# How thick may the undoped layer be?

An undoped surface layer of thickness $d$ reduces the threshold-voltage variance caused by random dopants in a silicon MOSFET. The solid curves in (a) come from an analytic model with a sharp depletion edge, at fixed threshold surface potential and fixed doping below the layer. The dashed lines are $1-3d/W_0$, where $W_0$ is the depletion depth at $d=0$.

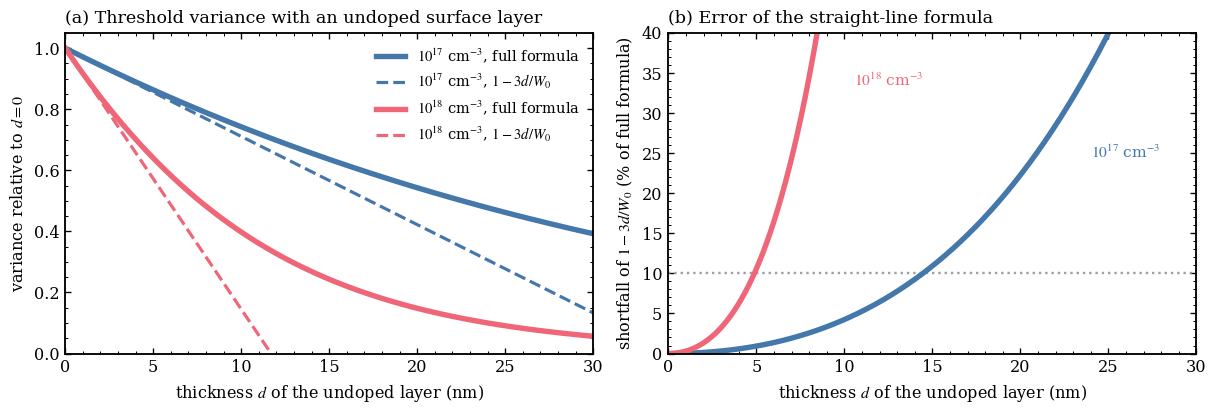

**Exercise.** You accept a 10% shortfall in variance. Find the thickness limit for each doping, then extract $W_0$ from (a) and seek one criterion for both. How far has the variance fallen at the limit?

## Solution

In (b), the curves cross the dotted line at $d\approx4.9$ nm (salmon) and $14.5$ nm (blue).

In (a), the salmon dashed line reaches zero at $d=W_0/3\approx11.7$ nm, so $W_0\approx35$ nm. The blue one ends near 0.13 at 30 nm, so $W_0\approx3(30)/(1-0.13)\approx103$ nm. Hence

$$\frac{4.9}{35}\approx\frac{14.5}{103}\approx0.14.$$

The straight line is good enough for $0\le d\lesssim0.14\,W_0$. One criterion serves both dopings because the full ratio depends only on $d/W_0$.

At their respective limits, both solid curves stand near 0.65: the formula covers roughly the first third of the variance reduction. The standard deviation is then only 5% too low, since $\sqrt{0.90}\approx0.95$.